# Quantum yields and lifetimes from the Jablonski rate equations

## Premises and rate equations

An emitter is described by three levels: a ground state $S_0$, an excited singlet $S_1$ and a triplet $T_1$. Their occupation probabilities are $p_0$, $p_S$ and $p_T$. The derivation rests on four premises.

1. The emitters are independent. They exchange no energy with one another, and an emitted photon is not reabsorbed.
2. Each level is described by a single population. Vibrational relaxation within a level is taken to be instantaneous, and coherences between levels are set to zero.
3. The pump raises a ground-state emitter to $S_1$ at the rate $W(t)=\sigma J(t)$, where $\sigma$ is the absorption cross-section and $J$ the photon flux density. This rate is the same for every emitter.
4. The excited levels decay by the five first-order processes in the table, with rate constants that do not depend on time. There is no return from $T_1$ to $S_1$, no stimulated emission and no absorption by an excited level.

| Process | Transition | Rate constant | Photon emitted |
|---|---|---|---|
| Fluorescence | $S_1\to S_0$ | $k_r$ | yes |
| Internal conversion | $S_1\to S_0$ | $k_{ic}$ | no |
| Intersystem crossing | $S_1\to T_1$ | $k_{isc}$ | no |
| Phosphorescence | $T_1\to S_0$ | $k_p$ | yes |
| Nonradiative triplet decay | $T_1\to S_0$ | $k_{nr}$ | no |

Intensity means the number of photons emitted per unit time and per emitter, summed over all directions and over the emission band. The fluorescence intensity is thus $I_F=k_rp_S$, and the phosphorescence intensity is $I_P=k_pp_T$.

Each process removes probability from its initial level at a rate equal to its rate constant times the population of that level. Processes that leave the same level therefore add, and the total decay constants, both taken to be positive, are

$$k_S=k_r+k_{ic}+k_{isc},\qquad k_T=k_p+k_{nr}. \tag{1}$$

Balancing gain and loss for each level gives

$$\begin{aligned}
\dot p_S&=Wp_0-k_Sp_S,\\
\dot p_T&=k_{isc}p_S-k_Tp_T,\\
\dot p_0&=-Wp_0+(k_r+k_{ic})p_S+k_Tp_T .
\end{aligned} \tag{2}$$

The three right-hand sides sum to zero, so the normalisation $p_0+p_S+p_T=1$ is preserved.

## Decay after a delta pulse

A delta pulse is the limit of a pump pulse that ends before any decay has taken place. Let it arrive at $t=0$ and move a fraction $\varepsilon$ of the emitters from $S_0$ to $S_1$, with $T_1$ still empty. For $t>0$ the pump is off, and the first two of Eqs. (2) are linear and homogeneous in $p_S$ and $p_T$. The populations per absorbed photon, $g_S=p_S/\varepsilon$ and $g_T=p_T/\varepsilon$, then obey

$$\dot g_S=-k_Sg_S,\qquad \dot g_T=k_{isc}g_S-k_Tg_T,$$

with $g_S(0)=1$ and $g_T(0)=0$. The first equation integrates to

$$g_S(t)=e^{-t/\tau},\qquad \tau=\frac1{k_S}=\frac{1}{k_r+k_{ic}+k_{isc}}. \tag{3}$$

The probability of leaving $S_1$ between $t$ and $t+dt$ is $k_Sg_S\,dt$. The mean time of residence in $S_1$ is therefore $\int_0^\infty t\,k_Se^{-k_St}\,dt=\tau$. This identifies the lifetime $\tau$ both as the decay time of the population and as the mean residence time. The same integral gives $\tau_T=1/k_T$ for the mean residence time of an emitter that has entered $T_1$.

To solve the triplet equation, multiply it by $e^{k_Tt}$ and insert Eq. (3):

$$\frac{d}{dt}\left(e^{k_Tt}g_T\right)=k_{isc}\,e^{-(k_S-k_T)t}.$$

Integration from $0$ to $t$ with $g_T(0)=0$ gives, for $k_S\ne k_T$,

$$g_T(t)=\frac{k_{isc}}{k_S-k_T}\left(e^{-k_Tt}-e^{-k_St}\right). \tag{4}$$

The bracket has the same sign as $k_S-k_T$, so $g_T$ is not negative. It rises from zero with slope $k_{isc}$, and its decay at long times is set by the smaller of the two constants. In the limit $k_S\to k_T$, Eq. (4) becomes $k_{isc}\,t\,e^{-k_Tt}$.

The intensities per absorbed photon are the pulse responses

$$h_F(t)=k_r\,g_S(t),\qquad h_P(t)=k_p\,g_T(t). \tag{5}$$

Although its amplitude is $k_r$, the fluorescence decays with the total constant $k_S$, because it is proportional to a population that all three channels deplete.

## Quantum yields

The quantum yield of a process is the number of times it occurs per absorbed photon. It is the time integral of the probability flux through that channel after the pulse. For fluorescence,

$$\Phi_F=\int_0^\infty h_F\,dt=k_r\tau=\frac{k_r}{k_r+k_{ic}+k_{isc}}. \tag{6}$$

Replacing $k_r$ in the flux by each of the other two constants gives

$$\Phi_{ic}=k_{ic}\tau,\qquad \Phi_{isc}=k_{isc}\tau, \tag{7}$$

and the three yields sum to $k_S\tau=1$.

For phosphorescence, integrate the triplet equation over all positive times. Its left side gives $g_T(\infty)-g_T(0)=0$, so that

$$0=k_{isc}\tau-k_T\int_0^\infty g_T\,dt .$$

Hence $\int_0^\infty g_T\,dt=\Phi_{isc}\tau_T$, whether or not $k_S$ equals $k_T$, and

$$\Phi_P=\int_0^\infty h_P\,dt=\Phi_{isc}\,k_p\tau_T . \tag{8}$$

This is the probability $\Phi_{isc}$ of reaching the triplet, multiplied by the probability $k_p\tau_T$ of leaving it by emission. Since $(k_p+k_{nr})\tau_T=1$, the four routes back to the ground state account for every absorbed photon:

$$\Phi_F+\Phi_{ic}+\Phi_P+\Phi_{isc}k_{nr}\tau_T=1 . \tag{9}$$

Equations (3) and (6) can be inverted to give $k_r=\Phi_F/\tau$ and $k_{ic}+k_{isc}=(1-\Phi_F)/\tau$. A yield and a lifetime thus separate the radiative from the nonradiative decay of $S_1$. The corresponding triplet relation, $k_p=\Phi_P/(\Phi_{isc}\tau_T)$, requires $\Phi_{isc}$ as well. Equation (8) also shows that a change in $k_{nr}$, with the other constants fixed, multiplies $\Phi_P$ and $\tau_T$ by the same factor.

## Continuous pumping and the area of the decay

Let the emitter be in $S_0$ at $t=0$, and write $G(t)=W(t)p_0(t)$ for its rate of photon absorption. The excited populations are then

$$p_S(t)=\int_0^tG(t')\,g_S(t-t')\,dt',\qquad p_T(t)=\int_0^tG(t')\,g_T(t-t')\,dt'.$$

To verify these expressions, differentiate them. The upper limits contribute $G(t)g_S(0)=G(t)$ and $G(t)g_T(0)=0$, which are the pump terms of Eqs. (2). The derivatives of $g_S$ and $g_T$ under the integrals supply the remaining terms. Multiplication by $k_r$ or $k_p$ gives

$$I(t)=\int_0^tG(t')\,h(t-t')\,dt', \tag{10}$$

where $I$, $h$ and, below, $\Phi$ refer to either emission band. The intensity is a superposition of pulse responses, weighted by the absorption rate at each earlier time.

For constant $W$, the stationary state follows from setting the derivatives in Eqs. (2) to zero:

$$p_S=W\tau\,p_0,\qquad p_T=k_{isc}\tau_T\,p_S=W\Phi_{isc}\tau_T\,p_0 .$$

Normalisation then fixes the ground-state population,

$$p_0=\frac1{1+Wt_c},\qquad t_c=\tau+\Phi_{isc}\tau_T . \tag{11}$$

The time $t_c$ equals $\int_0^\infty(g_S+g_T)\,dt$, the mean time spent outside the ground state per absorbed photon.

This stationary state is reached from any initial populations. Eliminating $p_0=1-p_S-p_T$ shows that deviations of $(p_S,p_T)$ from their stationary values evolve with the matrix

$$M=\begin{pmatrix}-(W+k_S)&-W\\ k_{isc}&-k_T\end{pmatrix}.$$

Its trace is negative and its determinant, $k_Sk_T(1+Wt_c)$, is positive. Both eigenvalues therefore have negative real parts, and the deviations decay.

Inserting the stationary populations into $I_F=k_rp_S$ and $I_P=k_pp_T$ gives the same form for both bands:

$$I_{ss}=\frac{W\Phi}{1+Wt_c}=\frac{W}{1+Wt_c}\int_0^\infty h(t)\,dt . \tag{12}$$

This is also the long-time limit of Eq. (10), in which $G$ tends to $W/(1+Wt_c)$. Weak pumping is defined by $Wt_c\ll1$. In that limit $I_{ss}=W\Phi$, so the steady intensity is the pump rate times the area of the delta-pulse decay. At finite $W$ the intensity falls short of $W\Phi$ by the fraction $Wt_c/(1+Wt_c)$, which is less than $Wt_c$. The condition contains $\tau_T$ even for fluorescence, because an emitter held in the triplet does not absorb.

## Decays with several exponentials

Now let the sample contain several species, labelled $j$, with number fractions $x_j$ that sum to one. Assume that each obeys the four premises with its own decay constants, that all have the same $W$, and that they do not interconvert. A pulse then excites them in the proportions $x_j$, and the response of the sample is $h=\sum_jx_jh_j$. If $k_S\neq k_T$ in each species, Eqs. (3) to (5) make this a finite sum of exponentials,

$$h(t)=\sum_ia_i\,e^{-t/\tau_i}. \tag{13}$$

The amplitudes $a_i$ are photon rates per absorbed photon and are not normalised to unit sum. Some may be negative, as in Eq. (4), while $h$ itself is not negative.

### Area and steady intensity

Since $\int_0^\infty e^{-t/\tau_i}dt=\tau_i$, the yield of the sample is

$$\Phi=\sum_jx_j\Phi_j=\int_0^\infty h\,dt=\sum_ia_i\tau_i . \tag{14}$$

Applying Eq. (12) to each species and taking the weak-pumping limit gives

$$I_{ss}=\sum_j\frac{x_jW\Phi_j}{1+Wt_{c,j}}\;\longrightarrow\;W\sum_ia_i\tau_i . \tag{15}$$

Each term falls short of its limit by a fraction less than $Wt_{c,j}$. The fractional shortfall of the sum is therefore less than $W$ times the largest $t_{c,j}$.

### Mean photon delay

The delay of a photon is the time between the pulse and its emission. An excited emitter gives a photon in the chosen band between $t$ and $t+dt$ with probability $h(t)\,dt$. Among the photons emitted in that band, the delay thus has the normalised probability density $h(t)/\Phi$. Integration by parts gives $\int_0^\infty t\,e^{-t/\tau_i}dt=\tau_i^2$, and the mean delay is

$$\langle t\rangle=\frac{\int_0^\infty t\,h\,dt}{\int_0^\infty h\,dt}=\frac{\sum_ia_i\tau_i^2}{\sum_ia_i\tau_i}. \tag{16}$$

For positive amplitudes this is the average of the $\tau_i$ with weights $a_i\tau_i/\Phi$, the shares of the components in the emitted photons.

Weighting by the amplitudes themselves defines a different average. Provided that $h(0)=\sum_ia_i$ is not zero, put $\alpha_i=a_i/h(0)$ and

$$\tau_a=\sum_i\alpha_i\tau_i,\qquad\text{so that}\qquad\Phi=h(0)\,\tau_a . \tag{17}$$

For two samples with equal $h(0)$ and equal weak pumping, the ratio of steady intensities is the ratio of their $\tau_a$. In particular, the fluorescence of species with a common $k_r$ has $h(0)=k_r$, and Eq. (6) generalises to $\Phi_F=k_r\tau_a$.

To compare the two averages, write Eq. (16) as $\langle t\rangle=\sum_i\alpha_i\tau_i^2/\tau_a$. Expanding the square gives $\sum_i\alpha_i(\tau_i-\tau_a)^2=\sum_i\alpha_i\tau_i^2-\tau_a^2$, and hence

$$\langle t\rangle-\tau_a=\frac1{\tau_a}\sum_i\alpha_i(\tau_i-\tau_a)^2 . \tag{18}$$

With positive amplitudes the right side vanishes if all the $\tau_i$ are equal and is positive otherwise. Using $\langle t\rangle$ in place of $\tau_a$ in Eq. (17) then overestimates the yield.

### Emission from the indirectly populated level

By Eqs. (4) and (5), the phosphorescence of one species has two components, with decay times $\tau_T$ and $\tau$ and amplitudes $+b$ and $-b$, where

$$b=\frac{k_pk_{isc}}{k_S-k_T}=\frac{k_pk_{isc}\,\tau\tau_T}{\tau_T-\tau}.$$

The amplitudes sum to zero, so $\tau_a$ is undefined, but Eqs. (14) and (16) still apply. The area is $b(\tau_T-\tau)=k_pk_{isc}\tau\tau_T$, in agreement with Eq. (8). The mean delay is

$$\langle t\rangle_P=\frac{b(\tau_T^2-\tau^2)}{b(\tau_T-\tau)}=\tau+\tau_T , \tag{19}$$

the sum of the mean residence times in the two levels that are visited in succession.

Consider finally species that differ in $k_{nr}$ and share the other four constants. Define the mean and the relative variance of their triplet lifetimes,

$$\bar\tau_T=\sum_jx_j\tau_{T,j},\qquad v=\frac{1}{\bar\tau_T^{\,2}}\sum_jx_j(\tau_{T,j}-\bar\tau_T)^2 .$$

Equations (8) and (14) give

$$\Phi_P=\Phi_{isc}\,k_p\,\bar\tau_T . \tag{20}$$

Species $j$ supplies the share $w_j=x_j\tau_{T,j}/\bar\tau_T$ of these photons, with the mean delay $\tau+\tau_{T,j}$. Averaging with these shares, and using $\sum_jx_j\tau_{T,j}^2=\bar\tau_T^{\,2}(1+v)$, gives

$$\langle t\rangle_P=\tau+\sum_jw_j\tau_{T,j}=\tau+\bar\tau_T\,(1+v). \tag{21}$$

The yield depends on the mean of the lifetimes, whereas the photon delay depends on their spread as well.

## Illustration: a model of Eu³⁺ ⁵D₀ emission in H₂O and D₂O

The derivation uses the pattern of transitions and makes no use of the spin labels. In a model Eu³⁺ complex, let a pumped feeding level take the role of $S_1$ and let $^5D_0$ take the role of $T_1$. All final levels of the $^5D_0$ emission are merged into $S_0$. Then $\Phi_{isc}$ is the feeding efficiency and $\Phi_P$ is the yield of $^5D_0$ emission. Every parameter below is an assumed round value, and the results belong to the model.

For the feeding level, assume $k_r$ = 10⁴ s⁻¹, $k_{ic}$ = 10⁶ s⁻¹ and $k_{isc}$ = 4 × 10⁶ s⁻¹ in both solvents. Equations (3), (6) and (7) give $\tau$ = 200 ns, $\Phi_F$ = 0.00200 and $\Phi_{isc}$ = 0.798.

For $^5D_0$, assume that each of the $q$ water molecules bound to the ion opens an independent nonradiative channel with rate constant $k_w$:

$$\frac1{\tau_T}=k_p+k_0+q\,k_w . \tag{22}$$

The radiative constant $k_p$ = 200 s⁻¹ and the residual nonradiative constant $k_0$ = 300 s⁻¹ are assumed to be the same in both solvents. The constant $k_w$ is assumed to be $k_H$ = 1000 s⁻¹ for H₂O and $k_D$ = 50 s⁻¹ for D₂O. The sample is assumed to contain two forms that do not interconvert: form A with $q_A$ = 1 and fraction $x_A$ = 0.5, and form B with $q_B$ = 4, which makes up the rest. The pump rate is $W$ = 5 s⁻¹.

| Quantity | Obtained from | H₂O | D₂O |
|---|---|---|---|
| $\tau_{T,A}$ (ms) | Eq. (22) | 0.667 | 1.82 |
| $\tau_{T,B}$ (ms) | Eq. (22) | 0.222 | 1.43 |
| $\Phi_P$ of form A | Eq. (8) | 0.106 | 0.290 |
| $\Phi_P$ of form B | Eq. (8) | 0.0355 | 0.228 |
| $\bar\tau_T$ (ms) | definition | 0.444 | 1.62 |
| $v$ | definition | 0.250 | 0.0144 |
| Photon share $w_A$ | definition | 0.750 | 0.560 |
| $\Phi_P$ of the sample | Eq. (20) | 0.0710 | 0.259 |
| $\langle t\rangle_P$ (ms) | Eq. (21) | 0.556 | 1.65 |
| $I_{ss}$ (s⁻¹) | Eq. (15), at finite $W$ | 0.354 | 1.29 |

The largest $t_c$ is that of form A in D₂O, 1.45 ms, which bounds the shortfall from the weak-pumping limit by 0.726 %. The shortfall itself is 0.221 % in H₂O and 0.653 % in D₂O.

Replacing H₂O by D₂O multiplies both the lifetime and the yield of form A by 2.73, and those of form B by 6.43. The weak-pumping intensity of the sample rises by the ratio of the areas, which by Eq. (20) is the ratio of the $\bar\tau_T$, namely 3.65. The mean photon delay rises by the smaller factor 2.96, because the factor $1+v$ in Eq. (21) is larger in H₂O than in D₂O.

For a single form, subtracting Eq. (22) for D₂O from Eq. (22) for H₂O eliminates $k_p$ and $k_0$ and returns the number of bound molecules:

$$q=\frac{1/\tau_T^{\mathrm{H_2O}}-1/\tau_T^{\mathrm{D_2O}}}{k_H-k_D}. \tag{23}$$

This relation is linear in the decay constants, so the mean number $x_Aq_A+x_Bq_B$ = 2.50 follows from it when $1/\tau_T$ is replaced by $\sum_jx_j/\tau_{T,j}$. Replacing $\tau_T$ by $\bar\tau_T$ instead gives 1.72, and replacing it by $\langle t\rangle_P-\tau$ gives 1.26. Both values lie below the mean number of the model, and the second lies closer to $q_A$, the number for the longer-lived form that supplies the larger share of the photons.

How far does the number returned by Eq. (23) fall below the mean number as the composition of the sample changes? The plot shows the three results against $x_A$, with $q_A$ = 1, $q_B$ = 4 and all rate constants held fixed. They agree only for a single form, at either end: in every mixture both lifetime averages give values below the straight line of the mean number, and the photon delay gives the lower of the two.

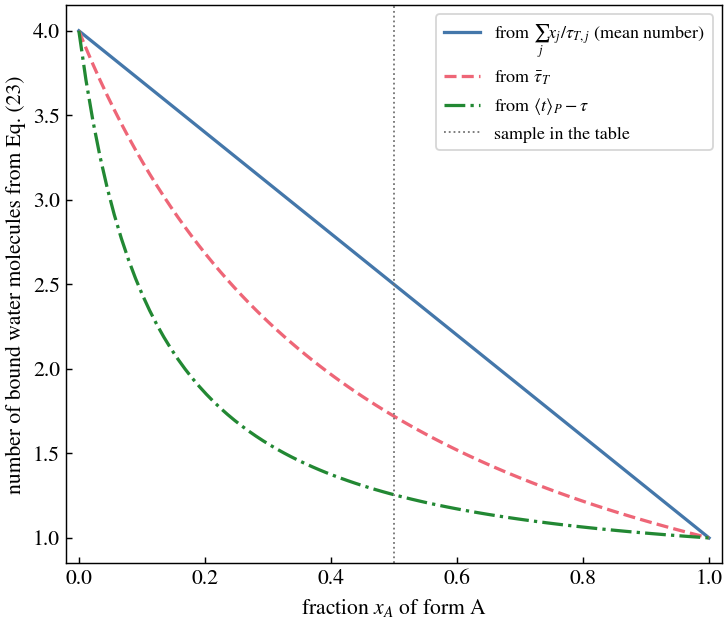

